# Beam time for a folded upset rate: limits and scaling

## Premises

I want the upset rate of an FPGA in a proton field, and I define it as the fold

$$R=\sum_{i=1}^{n} w_i\sigma_i .$$

Here $\sigma_i>0$ is the upset cross section per device at proton energy $E_i$, and $w_i>0$ is the field flux assigned to that energy, which I take as known. The test beam delivers a flux $F_i$ for a time $t_i$ that is fixed before counting starts, with $\sum_i t_i=T$. Changing the energy takes no time.

I assume that the cross sections do not depend on flux or accumulated fluence, and that the counts $N_i$ are independent Poisson variables with means $\mu_i=\sigma_iF_it_i$. The estimator $\hat R=\sum_i w_iN_i/(F_it_i)$ is then unbiased. Since $N_i$ has variance $\mu_i$, the variance of $\hat R$ is

$$V=\sum_i\frac{w_i^2\sigma_i}{F_it_i}.$$

I write $\varepsilon=\sqrt V/R$ for the relative error and $y_i=t_i/T$ for the time fractions. Each later variation starts from this base model, one at a time.

## Dimensional analysis

The $w_i$, $\sigma_i$, $F_i$ and $T$ make $3n+1$ parameters. At fixed $y_i$, the distribution of $\hat R/R$ is unchanged by $n+2$ independent rescalings:

- for each energy, multiplying $\sigma_i$ by a factor and dividing $w_i$ and $F_i$ by it;
- multiplying all weights by one factor;
- multiplying all fluxes by one factor and dividing $T$ by it.

That leaves $2n-1$ dimensionless groups, seven for four energies. I choose the $n-1$ independent rate shares $p_i$ and the $n$ ratios $T/\theta_i$, where

$$p_i=\frac{w_i\sigma_i}{R},\qquad \theta_i=\frac{1}{\sigma_iF_i}.$$

The shares sum to one, and $\theta_i$ is the mean time between upsets in the beam. In these variables

$$\varepsilon^2=\frac1T\sum_i\frac{p_i^2\theta_i}{y_i}.$$

Thus $\varepsilon^2$ is a time divided by $T$, and the best fractions do not depend on $T$.

## The optimum and the cost of missing it

I define $a_i=p_i\sqrt{\theta_i}$, $A=\sum_i a_i$ and $x_i=a_i/A$. Both the $x_i$ and the $y_i$ sum to one, so expanding the square on the right verifies

$$P\equiv\frac{\varepsilon^2T}{A^2}=\sum_i\frac{x_i^2}{y_i}=1+\sum_i\frac{(x_i-y_i)^2}{y_i}.$$

The last sum is positive unless every $y_i=x_i$. The unique optimum is therefore

$$t_i=T\,\frac{w_i\sqrt{\sigma_i/F_i}}{\sum_j w_j\sqrt{\sigma_j/F_j}},\qquad V_{\min}=\frac1T\Big(\sum_i w_i\sqrt{\sigma_i/F_i}\Big)^2 ,$$

and $P$ is the factor by which another plan must be lengthened to reach the same variance. With $\langle f\rangle=\sum_i p_if_i$, the minimum reads

$$\varepsilon^2_{\min}=\frac{\tau}{T},\qquad \tau=A^2=\big\langle\sqrt\theta\big\rangle^2 .$$

Being the square of a mean of $\sqrt{\theta_i}$, the time $\tau$ lies between the smallest and the largest $\theta_i$.

Equal times give $P=n\sum_i x_i^2$, which lies between 1 and $n$. Equal expected counts require $y_i\propto\theta_i$ and give $P=\big(\sum_i p_i^2\big)\big(\sum_i\theta_i\big)/\tau$.

## Four energies on a model FPGA

I take four energies and $T$ = 7200 s. The weights, cross sections and beam fluxes below are assumed parameters, so all numbers that follow belong to this model.

| $i$ | $E_i$ (MeV) | $w_i$ (cm⁻² s⁻¹) | $\sigma_i$ (cm²) | $F_i$ (cm⁻² s⁻¹) |
|---|---|---|---|---|
| 1 | 10 | 4 | 10⁻⁹ | 2 × 10⁶ |
| 2 | 30 | 3 | 4 × 10⁻⁹ | 2 × 10⁷ |
| 3 | 100 | 2 | 8 × 10⁻⁹ | 5 × 10⁷ |
| 4 | 200 | 1 | 10⁻⁸ | 10⁸ |

They give $R$ = 4.20 × 10⁻⁸ s⁻¹ and this optimal plan:

| $i$ | $p_i$ | $\theta_i$ (s) | $x_i$ | $t_i$ (s) | $\mu_i$ |
|---|---|---|---|---|---|
| 1 | 0.0952 | 500 | 0.535 | 3852 | 7.70 |
| 2 | 0.286 | 12.5 | 0.254 | 1827 | 146 |
| 3 | 0.381 | 2.50 | 0.151 | 1090 | 436 |
| 4 | 0.238 | 1 | 0.0598 | 431 | 431 |

I find $\tau$ = 15.8 s and $\varepsilon_{\min}$ = 4.69 %. The lowest energy has the smallest share of the rate, yet it takes more than half of the time. Equal times cost $P$ = 1.51, and equal expected counts cost $P$ = 9.53.

## One flux, small and large

I single out energy $k$ and write $B=A-a_k$ for the contribution of the others. Since $a_k\propto F_k^{-1/2}$ and the shares $p_i$ contain no beam flux,

$$\tau=B^2\Big(1+\sqrt{F_\times/F_k}\Big)^2,\qquad x_k=\frac{1}{1+\sqrt{F_k/F_\times}},\qquad F_\times=\frac{p_k^2}{\sigma_kB^2}.$$

At the crossover $F_k=F_\times$, this energy takes half of the time. Expanding the square on either side gives

$$\tau\simeq\frac{p_k^2}{\sigma_kF_k}\Big(1+2\sqrt{F_k/F_\times}\Big)\quad(F_k\ll F_\times),$$

$$\tau\simeq B^2\Big(1+2\sqrt{F_\times/F_k}\Big)\quad(F_k\gg F_\times).$$

A weak beam makes $\tau$ grow as $1/F_k$. A strong beam brings $\tau$ down to the floor $B^2$, with an excess that decays as $F_k^{-1/2}$. At any flux, differentiation gives

$$\frac{\partial\ln\tau}{\partial\ln F_k}=-x_k ,$$

so the optimal time fraction also measures the gain from raising that flux.

The four crossover fluxes of the model are 2.65 × 10⁶, 2.31 × 10⁶, 1.59 × 10⁶ and 4.05 × 10⁵ cm⁻² s⁻¹. The first beam runs below its crossover and the other three run above theirs. Raising $F_1$ tenfold lowers $\tau$ to 6.37 s, against a floor of 3.42 s. Raising $F_4$ tenfold lowers it to 14.6 s.

The time $\tau$ is plotted against a factor $\lambda$ that multiplies one flux $F_k$, with the other fluxes, the weights and the cross sections at their model values and the plan optimized at each point. The four curves cross at $\lambda=1$, where $\tau$ = 15.8 s and their logarithmic slopes are $-x_k$. Weakening any beam far enough makes $\tau$ grow as $1/\lambda$, while strengthening it leads to a floor, which is lowest for the first beam and still 14.0 s for the fourth.

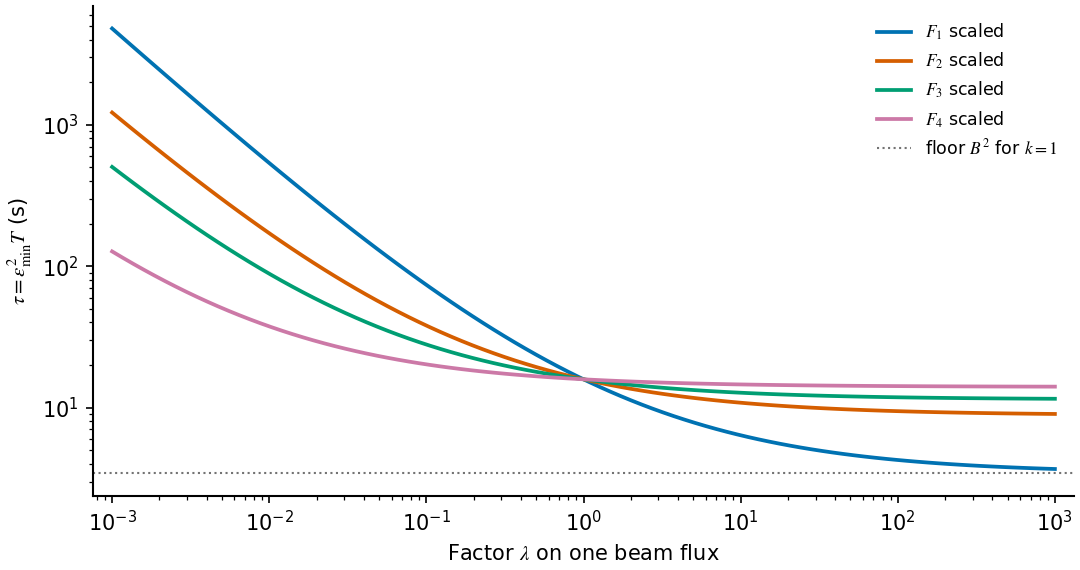

## One cross section, small and large

A cross section changes $R$ as well as $V$. I replace $\sigma_k$ by $\kappa\sigma_k$, keep $a_k$, $p_k$ and $\theta_k$ at their base values, and put $q=1-p_k$. The new optimum has

$$\tau(\kappa)=\left(\frac{B+a_k\sqrt\kappa}{q+p_k\kappa}\right)^2 .$$

There are two crossovers. Energy $k$ takes half of the time at $\kappa_t=(B/a_k)^2$ and supplies half of the rate at $\kappa_R=q/p_k$. Far below and far above both,

$$\tau=\frac{B^2}{q^2}\Big[1+2\sqrt{\kappa/\kappa_t}+O(\kappa)\Big],\qquad \tau=\frac{\theta_k}{\kappa}\Big[1+2\sqrt{\kappa_t/\kappa}+O(1/\kappa)\Big].$$

As $\kappa\to0$, the rate share vanishes as $\kappa/\kappa_R$ and the time share more slowly, as $\sqrt{\kappa/\kappa_t}$.

Since $\tau$ rises at small $\kappa$ and falls at large $\kappa$, it has a maximum. With $z=\sqrt\kappa$, its derivative vanishes where $a_kp_kz^2+2p_kBz-a_kq=0$. The single positive root gives

$$\kappa_{\max}=\big(\sqrt{\kappa_t+\kappa_R}-\sqrt{\kappa_t}\big)^2,\qquad \tau_{\max}=\frac{\theta_k}{4\kappa_{\max}}.$$

For the lowest energy, $\kappa_t$ = 0.755, $\kappa_R$ = 9.50 and $\kappa_{\max}$ = 5.44. With the other parameters fixed, no value of $\sigma_1$ pushes $\tau$ above 23.0 s.

## One weight, small and large

Replacing $w_k$ by $mw_k$ gives

$$\sqrt{\tau(m)}=\frac{B+ma_k}{q+mp_k}.$$

This is a mean of $B/q$ and $\sqrt{\theta_k}$ with weights $q$ and $mp_k$. It moves monotonically from one to the other and is midway at $m=q/p_k$. For small and large $m$, respectively,

$$\tau\simeq\frac{B^2}{q^2}\Big[1+2m\Big(\frac{a_k}{B}-\frac{p_k}{q}\Big)\Big],\qquad \tau\simeq\theta_k\Big[1+\frac2m\Big(\frac{B}{a_k}-\frac{q}{p_k}\Big)\Big].$$

As the weight of the lowest energy grows from zero without bound, $\tau$ runs from 4.18 s to 500 s.

## Short runs: omitting an energy

Suppose I skip energy $k$, set its term to zero and divide $T$ optimally among the rest. The estimate acquires a bias $-p_kR$, and its mean square error in units of $R^2$ is $p_k^2+B^2/T$. Relative to the unbiased optimum $\tau/T$, this is

$$(1-x_k)^2+\frac{p_k^2T}{\tau}.$$

The ratio starts below one at $T\to0$ and grows linearly. Using $p_k^2\theta_k=x_k^2\tau$, I find that it reaches one at

$$T_k=\theta_k\,\frac{2-x_k}{x_k}.$$

At that total time the full plan expects $\mu_k=x_kT_k/\theta_k=2-x_k$ counts at energy $k$. Omission therefore lowers the mean square error if the full plan expects fewer than $2-x_k$ counts there, a threshold between one and two for any parameters.

The model gives $T_1$ = 1369 s, $T_2$ = 86.0 s, $T_3$ = 30.5 s and $T_4$ = 32.4 s. My $T$ exceeds all four, so omitting any one energy would raise the error.

## Long runs: a calibration floor

Now let the true fluxes be $F_i(1+\delta)$, while $\hat R$ uses the nominal ones. The common error $\delta>-1$ is constant during the run and has mean zero and variance $u^2$. At given $\delta$, the estimator has mean $R(1+\delta)$ and variance $V(1+\delta)$. The law of total variance then gives $V+u^2R^2$.

The added term contains no $t_i$, so the optimal plan is unchanged, and its relative error is

$$\varepsilon=\sqrt{\tau/T+u^2}.$$

The two terms are equal at $T_u=\tau/u^2$. On either side,

$$\varepsilon\simeq\sqrt{\frac\tau T}\Big(1+\frac{T}{2T_u}\Big)\quad(T\ll T_u),\qquad \varepsilon\simeq u\Big(1+\frac{T_u}{2T}\Big)\quad(T\gg T_u).$$

An assumed $u$ = 3 % gives $T_u$ = 17602 s. My run is shorter than this, so counting supplies the larger part of the variance, and $\varepsilon$ = 5.57 %.

## Recovery time, small and large

Suppose each upset forces a reconfiguration of duration $d$, during which the beam is blocked. I keep the exposure times $t_i$ fixed in advance, so the counts remain Poisson, and I let $T$ constrain the expected elapsed time. Energy $i$ uses $t_i'=t_i(1+d/\theta_i)$ of it, and

$$\varepsilon^2=\sum_i\frac{p_i^2(\theta_i+d)}{t_i'},\qquad \sum_i t_i'=T.$$

This is the base problem with $\theta_i$ replaced by $\theta_i+d$. Hence

$$t_i'\propto p_i\sqrt{\theta_i+d},\qquad \tau(d)=\big\langle\sqrt{\theta+d}\,\big\rangle^2 .$$

Each energy crosses over at $d=\theta_i$. For $d$ far below every $\theta_i$, expanding the roots gives

$$\tau(d)=\tau(0)+d\,\big\langle\theta^{1/2}\big\rangle\big\langle\theta^{-1/2}\big\rangle+O(d^2).$$

The slope is at least one by the Cauchy–Schwarz inequality; in the model it is 2.25. For $d$ far above every $\theta_i$, I use $\sqrt{\theta+d}\simeq\sqrt d\,[1+\theta/(2d)-\theta^2/(8d^2)]$, average and square:

$$\tau(d)=d+\langle\theta\rangle-\frac{\langle\theta^2\rangle-\langle\theta\rangle^2}{4d}+O(d^{-2}).$$

In this limit the elapsed-time fractions tend to the rate shares $p_i$. For any $d$, the triangle inequality for the plane vectors $p_i(\sqrt{\theta_i},\sqrt d)$ gives a lower bound and Jensen's inequality an upper one:

$$\tau(0)+d\le\tau(d)\le\langle\theta\rangle+d .$$

Consequently no increase of the fluxes brings $\varepsilon$ below $\sqrt{d/T}$.

In the model $\langle\theta\rangle$ = 52.4 s, and $\tau$ doubles at $d$ = 9.89 s. An assumed $d$ = 30 s lies between $\theta_2$ and $\theta_1$, so I evaluate the full formula. It gives $\tau$ = 57.0 s and elapsed-time fractions 0.290, 0.247, 0.288 and 0.176. The error is 8.90 %, against a high-flux limit of 6.45 %.

## Planning with guessed cross sections

The optimal plan contains the cross sections that I am trying to measure. If I plan with guesses $g_i\sigma_i$, then $y_i\propto x_i\sqrt{g_i}$, the estimator stays unbiased, and

$$P=\Big(\sum_i x_i\,g_i^{1/2}\Big)\Big(\sum_i x_i\,g_i^{-1/2}\Big).$$

A common factor in the guesses cancels. With $\ell_i=\ln g_i$, the product is even under reversal of all the $\ell_i$, so its expansion is

$$P=1+\frac14\Big[\sum_i x_i\ell_i^2-\Big(\sum_i x_i\ell_i\Big)^2\Big]+O(\ell^4).$$

For errors of any size, suppose $1/G\le g_i\le G$. Then $g_i^{1/2}+g_i^{-1/2}\le G^{1/2}+G^{-1/2}$, so the two factors of $P$ have a sum no larger than $G^{1/2}+G^{-1/2}$. The inequality of arithmetic and geometric means gives

$$P\le\frac{(1+G)^2}{4G}=\frac G4+\frac12+\frac1{4G}.$$

The bound starts as $1+(\ln G)^2/4$, reaches 2 at $G=3+2\sqrt2$, and grows as $G/4$ for large $G$. Guesses good to a factor of 2 cost at most $P$ = 1.12. In the model, guessing $\sigma_1$ ten times too low and the others correctly costs $P$ = 1.37, which is less than the 1.51 of equal times.